Eight-moment maximum-entropy closure: hyperbolicity, existence and the parabolic limit

HOW TO USE THIS GUIDE
At each line marked PREDICT, stop and write down your answer. The next paragraph gives it.

1. THE MODEL AND THE CLAIM

Electrons occupy one isotropic valley, a model of n-type silicon. With p = ħk and ε measured from the band bottom, the Kane relation is

ε(1 + αε) = p²/(2m), α ≥ 0.

The mass m is assumed to be 0.3 electron masses. The non-parabolicity α is assumed to take the values 0.500, 0.0500 and 0.00500 per eV in turn, on the way to the parabolic limit α → 0. The momentum p runs over all of three-dimensional space. All numbers below belong to this model.

The velocity v = ∂ε/∂p obeys, for α > 0,

v² = v∞² [1 − 1/(1 + 2αε)²], v∞ = (2mα)^(−1/2).

Hence |v| < v∞, and |v| → v∞ as ε → ∞. For α = 0, v = p/m has no bound.

The eight weights are ψ = (1, v, ε, εv), and the moments are M_A = ∫ψ_A f d³p. The constant density-of-states factor is left out, since it multiplies every moment alike. Take the non-degenerate entropy −k_B ∫(f ln f − f) d³p. Making it stationary at fixed moments gives ln f = −Λ·ψ, or

f = exp(−λ − λ_V·v − λ_W ε − λ_S·v ε), Λ = (λ, λ_V, λ_W, λ_S).

If this f has finite moments, it is the maximum: for any g ≥ 0 with the same moments and finite entropy, the entropy of f minus that of g is k_B ∫[g ln(g/f) − g + f] d³p ≥ 0. The term ∫(g − f) ln f d³p has dropped out because ln f is a combination of the weights.

Let D be the set of Λ for which ∫f d³p is finite. The claim has three parts.

(a) In the interior of D the moment equations are symmetric hyperbolic in Λ.
(b) For α > 0, D is the open set λ_W > v∞|λ_S|, with λ and λ_V free. Equilibrium, λ_V = λ_S = 0 and λ_W = 1/(k_B T), is an interior point.
(c) For α = 0, D is the set λ_S = 0, λ_W > 0. It has no interior, so equilibrium lies on its boundary.

2. FIRST DERIVATION: PROJECTION AND A RADIAL INTEGRAL

Step A1. Symmetric form.
For charge −q and a given electric field F, the Boltzmann equation is

∂f/∂t + v·∇f − qF·∂f/∂p = C[f].

Here C is local in space and time, and its moments are assumed finite. Insert the closure, multiply by ψ_A and integrate over p.

PREDICT: which matrix multiplies ∂Λ/∂t, and why is it symmetric?

Since ∂f/∂t = −f Σ_B ψ_B ∂Λ_B/∂t, and likewise for the gradient,

Σ_B G_AB ∂Λ_B/∂t + Σ_i Σ_B A^i_AB ∂Λ_B/∂x_i = −P_A,

G_AB = ∫ψ_A ψ_B f d³p,
A^i_AB = ∫v_i ψ_A ψ_B f d³p,
P_A = ∫ψ_A (C[f] + qF·∂f/∂p) d³p.

Both matrices are symmetric because ψ_A ψ_B = ψ_B ψ_A. The source P_A contains no space or time derivative of Λ. For a constant vector ξ ≠ 0, ξᵀGξ = ∫(ξ·ψ)² f d³p. This vanishes only if ξ·ψ = 0 for all p. Separating parts even and odd in p, that would require a + bε = 0 and (a′ + b′ε)·v = 0 everywhere, which forces all coefficients to vanish because ε varies along each ray. So G is positive definite, and part (a) follows wherever these integrals exist in a neighbourhood of Λ.

A front moving along the unit vector n with speed s satisfies (A·n − sG)ξ = 0, so

s = ∫(v·n)(ξ·ψ)² f d³p / ∫(ξ·ψ)² f d³p.

Every characteristic speed is a weighted mean of v·n: it is real and, for α > 0, smaller in size than v∞.

Step A2. Angular integration.
At fixed ε the direction of v enters f through v·(λ_V + ελ_S).

PREDICT: what does integrating over all directions produce?

With b = |v| |λ_V + ελ_S|, it produces 4π sinh(b)/b. Also p² dp = g(ε) dε, where

g(ε) = m √(2mε(1 + αε)) (1 + 2αε).

Thus

∫f d³p = 4π e^(−λ) ∫₀^∞ g(ε) exp(−λ_W ε) [sinh(b)/b] dε.

The integrand is bounded on every finite energy interval, so its tail decides.

Step A3. Kane tail, α > 0.
The difference between b and εv∞|λ_S| is at most v∞|λ_V| + ε(v∞ − |v|)|λ_S|. The last term tends to zero, because v∞ − |v| falls as 1/ε². The difference therefore stays bounded. For λ_S ≠ 0, g grows as ε² and b as ε, so the tail lies between two positive constants times

ε exp[−(λ_W − v∞|λ_S|)ε].

PREDICT: does the case λ_W = v∞|λ_S| belong to D?

It does not: the exponential becomes 1 and the factor ε remains, so the integral diverges. It converges if and only if λ_W > v∞|λ_S|. For λ_S = 0, b is bounded, the tail behaves as ε² exp(−λ_W ε), and the condition λ_W > 0 is the same rule. This proves (b). Inside D the positive difference λ_W − v∞|λ_S| also makes every integral in G and A^i converge, since their extra factors grow no faster than ε².

Step A4. Parabolic tail, α = 0.
Now |v| = √(2ε/m), and for λ_S ≠ 0

b ≥ √(2ε/m) (ε|λ_S| − |λ_V|).

PREDICT: can a large positive λ_W rescue the integral?

It cannot. The exponent b grows as ε^(3/2), while λ_W ε grows as ε. The integrand increases without bound for every λ_S ≠ 0. For λ_S = 0, b grows as ε^(1/2), so any λ_W > 0 gives convergence. If λ_W ≤ 0, then sinh(b)/b ≥ 1 and g(ε) grows, so the integral diverges. This proves (c): any neighbourhood of equilibrium contains points with λ_S ≠ 0, and these are outside D.

3. SECOND DERIVATION: POTENTIALS, A BOOST AND A SERIES

Step B1. Two kinds of potential.
Define h(Λ) = ∫f d³p and h^i(Λ) = ∫v_i f d³p. In the interior of D, differentiation under the integral gives the moments M_A = −∂h/∂Λ_A and the fluxes −∂h^i/∂Λ_A.

PREDICT: what becomes of the balance laws?

By the chain rule, their coefficient matrices are the second derivatives of h and h^i, up to a common sign. Equality of mixed derivatives makes them symmetric. For the sign of the time matrix, take a second difference along ξ:

h(Λ + sξ) + h(Λ − sξ) − 2h(Λ) = 2∫f [cosh(s ξ·ψ) − 1] d³p ≥ s² ∫f (ξ·ψ)² d³p.

Dividing by s² and letting s → 0 shows that the second-derivative matrix of h is positive definite, since the eight weights are linearly independent. This is (a) again.

Step B2. Kane bands as a boost problem.
For α > 0 put H = ε + mv∞², where mv∞² = 1/(2α). The Kane relation turns into

H² = (mv∞²)² + v∞²p², v = v∞²p/H.

PREDICT: rewrite the weight εv without a product of ε and v.

εv = (H − mv∞²)v = v∞²p − mv∞²v.

The exponent of f is therefore

−λ + λ_W mv∞² − [λ_W H + v∞²λ_S·p] + (mv∞²λ_S − λ_V)·v.

The last term is bounded, since |v| < v∞. It multiplies the integrand by a factor between two positive constants, so the bracket decides convergence.

Let λ_S point along z. If λ_W > v∞|λ_S|, set β = √(λ_W² − v∞²|λ_S|²) and

H′ = (λ_W H + v∞²|λ_S| p_z)/β,
v∞p_z′ = (λ_W v∞p_z + v∞|λ_S| H)/β,

with p_x and p_y unchanged. This is a Lorentz boost with v∞ in place of the speed of light. It keeps H² − v∞²p² and d³p/H, and the bracket becomes βH′. The Jacobian is H/H′ with H = (λ_W H′ − v∞²|λ_S| p_z′)/β. Its part odd in p_z′ integrates to zero, leaving

∫exp(−λ_W H − v∞²λ_S·p) d³p = 4π(mv∞)³ (λ_W/β) K₂(z)/z, z = βmv∞²,

where K₂ is the modified Bessel function of the second kind. The value is finite.

If λ_W ≤ v∞|λ_S|, look at the half-tube p_z = −r, r ≥ 0, with transverse momentum at most mv∞. There the bracket is at most

v∞|λ_S| (H − v∞r) = v∞|λ_S| [(mv∞²)² + v∞²p_⊥²]/(H + v∞r) ≤ 2mv∞³|λ_S|.

The integrand stays above a positive constant on an infinite volume, so the integral diverges. This is (b) again.

Step B3. Parabolic band by a series.
The cone λ_W > v∞|λ_S| closes onto λ_S = 0 as v∞ → ∞. The case α = 0 itself needs its own proof. Start with λ_V = 0 and λ_W = 1/(k_B T) > 0, where T may have any positive value, and put v_th = √(k_B T/m). The dimensionless energy-flux multiplier is τ = |λ_S| k_B T v_th. Averaging the contributions of p and −p replaces exp(−|λ_S|εv_z) by cosh(|λ_S|εv_z). All terms of its power series are non-negative, so sum and integral may be exchanged. Relative to its value at λ_S = 0, the integral is Σ a_n with

a_n = (2τ²)^n Γ(3n + 3/2) / [Γ(3/2) (2n + 1)!].

Here the angular mean of cos^(2n)θ supplied 1/(2n + 1), and the thermal mean of ε^(3n) supplied the Gamma functions.

PREDICT: what is the radius of convergence in τ?

a_(n+1)/a_n = 2τ² (3n + 3/2)(3n + 5/2)(3n + 7/2) / [(2n + 2)(2n + 3)],

which grows as (27/2)τ²n. The radius is zero, and the integral is infinite for every τ > 0.

It remains to admit any λ_V and any sign of λ_W. The set D is convex, because exp((x + y)/2) ≤ (eˣ + eʸ)/2. Suppose D contained a point (λ, λ_V, λ_W, λ_S) with λ_S ≠ 0. It also contains (λ, −λ_V, λ_W′, 0) for every λ_W′ > 0, since that integral is Gaussian. Their midpoint has no λ_V, has energy multiplier (λ_W + λ_W′)/2, positive for large enough λ_W′, and has flux multiplier λ_S/2 ≠ 0. The series has just excluded such a point, so λ_S must vanish. With λ_S = 0 and λ_W ≤ 0, the integrand is at least e^(−λ) on the half-space λ_V·v ≤ 0, and the integral diverges. This is (c) again.

4. WHAT THE RESULT MEANS FOR EXISTENCE

For α > 0, the Jacobian of the map from Λ to the moments is −G, which is invertible. By the inverse function theorem, all moment vectors close enough to those of equilibrium have multipliers.

PREDICT: for α = 0, can the closure describe an energy flux at zero mean velocity?

With λ_S = 0, f is a Maxwellian of temperature T = 1/(k_B λ_W) and drift u = −λ_V/(mλ_W). Its mean energy flux per electron is

⟨εv⟩ = u (5k_B T/2 + mu²/2).

If u = 0, this flux is zero. A state with zero mean velocity and a non-zero energy flux, however small, has no distribution of the closure's form.

5. THE LIMIT IN NUMBERS

At T = 300 K, v_th is 1.23 × 10⁵ m/s. Setting λ_W = 1/(k_B T), the Kane condition reads

τ < v_th/v∞ = √(2αk_B T).

α = 0.500 per eV: v∞ = 7.66 × 10⁵ m/s, τ < 0.161
α = 0.0500 per eV: v∞ = 2.42 × 10⁶ m/s, τ < 0.0508
α = 0.00500 per eV: v∞ = 7.66 × 10⁶ m/s, τ < 0.0161

The admissible interval closes as √α.

PREDICT: do the characteristic speeds at equilibrium signal this loss?

Take n along z. The four weights with transverse velocity components have speed zero by symmetry. The others form an even pair (1, ε) and an odd pair (v_z, εv_z). Let G_e have entries ⟨ε^(i+j)⟩ and G_o entries ⟨ε^(i+j)v_z²⟩, with i, j = 0, 1. If X and Y are the even and odd parts of ξ, the front condition is G_o Y = sG_e X and G_o X = sG_o Y. Hence X = sY and

det(G_o − s²G_e) = 0.

For the largest α listed, the speeds are ±0.767 v_th and ±1.53 v_th. For α = 0 the equation is 3x² − 10x + 5 = 0 with x = s²/v_th², and the speeds are ±0.783 v_th and ±1.65 v_th. They stay real and finite. The matrices at equilibrium give no warning; what is lost is the neighbourhood in which λ_S may vary.

While the upper bound on τ falls towards zero as √α, the two positive characteristic speeds at equilibrium, in units of v_th, change only slightly. The figure plots all three against α at T = 300 K. Towards small α the speeds level off, while the bound keeps falling along a straight line on the logarithmic axes.

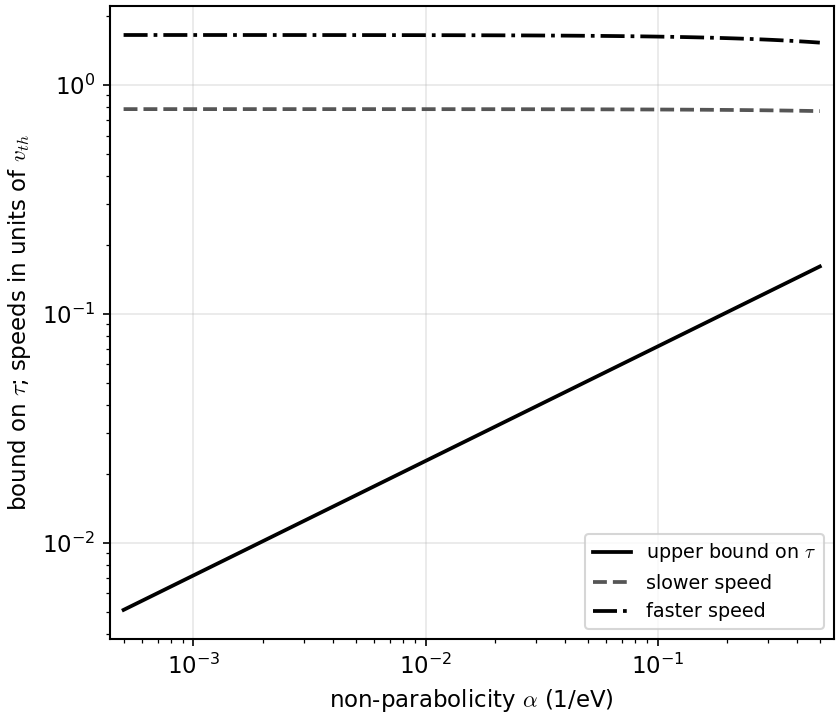

6. WHAT EACH ROUTE ASSUMES

Both routes assume non-degenerate statistics, one isotropic valley, unbounded momentum space, a given field, and collisions that are local in space and time with finite moments. Both use the linear independence of the eight weights.

The first route uses isotropy to integrate over directions, and then needs the growth of g(ε) and |v| at large energy. It treats both bands by one radial integral.

The second route uses differentiability of the potentials in the interior of D. Its boost needs the Kane relation at all energies, since that relation makes εv a combination of p and v. Its parabolic part needs the Gaussian moments, a series of non-negative terms and the convexity of D.